SOLUTION KEY: QUALITY FACTOR OF A SWITCHED GaAs VARACTOR

QUESTION

A GaAs varactor at 300 K is switched between two reverse biases and carries a small signal at f = 5 GHz. State 1, called on, has the bias V1 = 0.2 V. State 2, called off, has V2 = 8 V.

The diode is modelled as a one-sided junction of area S on a uniformly doped n-type layer of thickness t. The depletion region has width w, lies wholly in this layer and acts as a lossless capacitor. The undepleted rest of the layer acts as a resistor, in series with a contact resistance Rc that does not depend on bias. All donors are ionised and current flows along one dimension.

Assumed parameters of the model:
  built-in potential Vbi = 0.8 V
  donor density N = 5 × 10¹⁶ cm⁻³
  electron mobility μ = 5000 cm²/(V s)
  layer thickness t = 600 nm
  junction area S = 500 μm²
  contact resistance Rc = 0.1 Ω

The relative permittivity is εr = 12.87, the static value for GaAs at 300 K (compiled value, Rakita 2019). The model assumes that it also holds at the signal frequency.

(a) Find M = |Z1 − Z2|/√(R1 R2), where Z1 = R1 + jX1 and Z2 = R2 + jX2 are the impedances of the two states.
(b) Show that no lossless reciprocal embedding with nonzero transmission changes M.
(c) Express M through the reflection coefficients of the two states.
(d) A lossless embedding makes the two reflection coefficients equal in magnitude and opposite in sign. Find the loss per reflection.

Conventions: time dependence exp(+jωt), ω = 2πf, ε = εr ε0, elementary charge q > 0. The reference impedance Z0 is real and positive, and Γ = (Z − Z0)/(Z + Z0).

WRONG ATTEMPT (its answers to (a) and (d) are false)

(i) The depletion widths are w1 = 169 nm and w2 = 500 nm.

(ii) The reactances are X1 = −94.2 Ω and X2 = −280 Ω.

(iii) In the on state the undepleted layer and the contact together give R1 = 0.315 Ω.

(iv) The series resistance belongs to the diode, so R2 = R1.

(v) The resistances cancel in Z1 − Z2, and therefore

  M = |X1 − X2|/R1 = 588.

(vi) With this M, the loss asked for in (d) is 0.0296 dB per reflection.

End of the wrong attempt.

THE SYMPTOM

The definition of M is symmetric: exchanging the labels 1 and 2 leaves both |Z1 − Z2| and R1 R2 as they were. The attempt must pass the same test.

Repeat it with the off state as the source of the common resistance. The undepleted layer is then t − w2 thick, and the resistance comes out as 0.150 Ω. Line (v) becomes

  |X1 − X2|/R2 = 1240.

One diode with one pair of bias points has received two values of M, 588 and 1240. Both calculations use the same reactances, so the conflict comes from the resistance.

THE FAULTY LINE

Line (iv) is wrong. The resistive part of the layer has thickness t − w, and w grows with reverse bias. The off state therefore has the shorter resistive path and the smaller series resistance. Lines (i) to (iii) stand. Line (v) inherits the error twice: its denominator contains R1 where √(R1 R2) belongs, and its numerator lacks the difference R1 − R2. Line (vi) inherits it through M.

MENDED DERIVATION

Part (a): the two impedances

At a distance x from the depletion edge, measured towards the junction, the field has magnitude qNx/ε. Its integral from 0 to w is the total potential drop:

  Vbi + V = qNw²/(2ε), so w = √(2ε(Vbi + V)/(qN)).

The depletion capacitance is C = εS/w. The undepleted layer has resistivity ρ = 1/(qNμ). Each state thus has

  R = Rc + ρ(t − w)/S,
  X = −1/(ωC) = −w/(ωεS).

The values are

  state 1: w1 = 169 nm, Z1 = (0.315 − j 94.2) Ω
  state 2: w2 = 500 nm, Z2 = (0.150 − j 280) Ω

Both widths are smaller than t, as the model requires. With each state keeping its own resistance,

  M = √((R1 − R2)² + (X1 − X2)²)/√(R1 R2) = 853.

Part (b): invariance

Let the embedding have port voltage V and current I at its outer side, and V′ and I′ at the diode, with I′ flowing into the diode. Since transmission is nonzero, a chain matrix K exists:

  V = A V′ + B I′,
  I = C′ V′ + D I′.

Losslessness means Re(V I*) = Re(V′ I′*) for every V′ and I′. In matrix form this is K†JK = J, where J has zeros on its diagonal and ones off it. Hence K⁻¹ = JK†J, whose rows are (D*, B*) and (C′*, A*).

Reciprocity means det K = 1, so K⁻¹ also has the rows (D, −B) and (−C′, A). Comparing the two forms shows that A and D are real, while B and C′ are imaginary. Write A = a, B = jb, C′ = jc and D = d with real a, b, c, d. The determinant condition becomes

  ad + bc = 1.

A diode impedance Z = R + jX appears at the outer port as

  Z′ = (aZ + jb)/(jcZ + d).

Call the denominator n = jcZ + d = (d − cX) + jcR. For R > 0 it could vanish only with c = 0 and d = 0, which contradicts ad + bc = 1. So Z′ is finite.

The resistance at the port follows from multiplying numerator and denominator by n*:

  R′ = Re[(aZ + jb)(d − jcZ*)]/|n|²
     = (ad + bc)R/|n|²
     = R/|n|².

The terms −jac|Z|² and jbd are imaginary and drop out of the real part.

For the difference of the two states, put both fractions over the common denominator:

  Z1′ − Z2′ = [(aZ1 + jb)(jcZ2 + d) − (aZ2 + jb)(jcZ1 + d)]/(n1 n2)
            = (ad + bc)(Z1 − Z2)/(n1 n2)
            = (Z1 − Z2)/(n1 n2).

The products with Z1Z2 cancel, and so do the constants. Therefore

  |Z1′ − Z2′|/√(R1′ R2′) = [|Z1 − Z2|/(|n1||n2|)] · [|n1||n2|/√(R1 R2)] = M.

The factors |n1| and |n2| differ in general. They cancel because the denominator of M contains one resistance from each state.

Numerical check. Put a series reactance of +30 Ω next to the diode and a shunt reactance of −150 Ω across the outer port. The port impedances are

  Z1′ = (0.155 − j 45.0) Ω,
  Z2′ = (0.0211 − j 93.7) Ω.

They give M = 853, the value found at the diode itself.

Part (c): reflection coefficients

From the definition of Γ,

  Γ1 − Γ2 = 2Z0(Z1 − Z2)/[(Z1 + Z0)(Z2 + Z0)],
  1 − |Γ|² = 4RZ0/|Z + Z0|².

Divide the magnitude of the first expression by the square root of the product of the second for both states. The factors |Z1 + Z0| and |Z2 + Z0| cancel, leaving

  |Γ1 − Γ2|/√((1 − |Γ1|²)(1 − |Γ2|²)) = |Z1 − Z2|/(2√(R1 R2)).

Hence

  M = 2|Γ1 − Γ2|/√((1 − |Γ1|²)(1 − |Γ2|²)).

With Z0 = 50 Ω and the impedances of part (a), this expression gives 853, in agreement with part (a).

Part (d): loss at sign reversal

Set Γ1 = −Γ2 and |Γ1| = |Γ2| = g. The result of part (c) becomes

  M = 4g/(1 − g²), or Mg² + 4g − M = 0.

The root between 0 and 1 is

  g = (√(M² + 4) − 2)/M.

The loss per reflection is −20 log₁₀ g = 0.0204 dB.

SIZE OF THE ERROR

The attempt found M = 588; the model gives M = 853. The attempt is too low by 31.1 per cent.

The error has a closed form. Part (a) gives

  R1 − R2 = ρ(w2 − w1)/S,
  |X1 − X2| = (w2 − w1)/(ωεS).

Their ratio is δ = ωερ = 8.94 × 10⁻⁴, so |Z1 − Z2| = |X1 − X2|√(1 + δ²). Dividing the attempt's M by the mended one gives

  M(attempt)/M = √(R2/R1)/√(1 + δ²).

Both √(R2/R1) and 1/√(1 + δ²) are below one, so the two consequences of line (iv) act in the same direction. The wrong denominator contributes the factor √(R2/R1) = 0.689. The missing resistance difference lowers the result by a further fraction of 3.99 × 10⁻⁷. The error in this model thus comes mainly from the denominator.

The attempt's value falls further below the mended M as the off-state bias V2 grows, while the value that uses R2 alone rises further above it. The three results are plotted against V2 with V1 = 0.2 V, f = 5 GHz and the assumed parameters of the model held fixed.

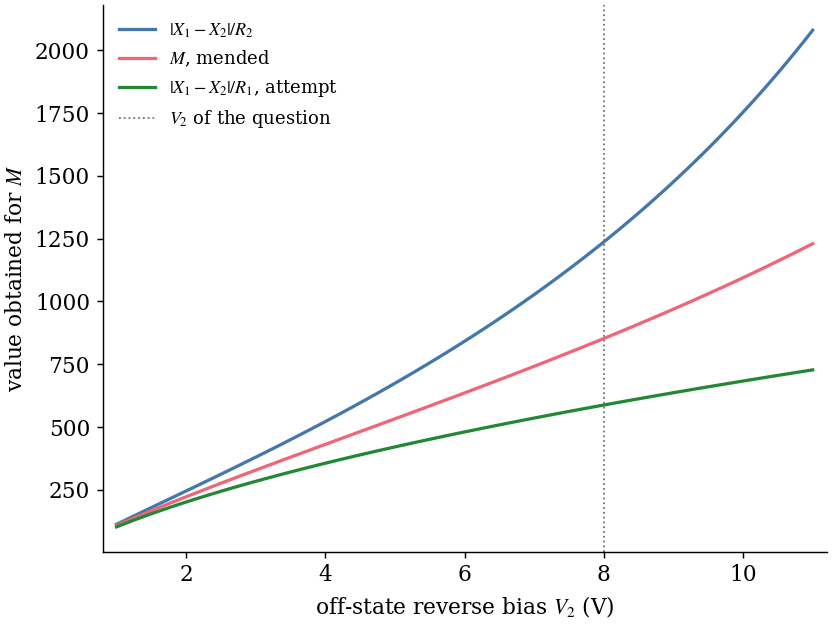

The two conflicting values in the symptom are tied to the mended one by the same algebra:

  M = √(1 + δ²) · √(588 × 1240) = 853.

In part (d) the attempt states a loss of 0.0296 dB where the model gives 0.0204 dB. It overstates the loss per reflection by 45.1 per cent.

FINAL ANSWERS

(a) M = 853.
(b) M is unchanged, because R′ = R/|n|² and Z1′ − Z2′ = (Z1 − Z2)/(n1 n2).
(c) M = 2|Γ1 − Γ2|/√((1 − |Γ1|²)(1 − |Γ2|²)).
(d) The loss is 0.0204 dB per reflection.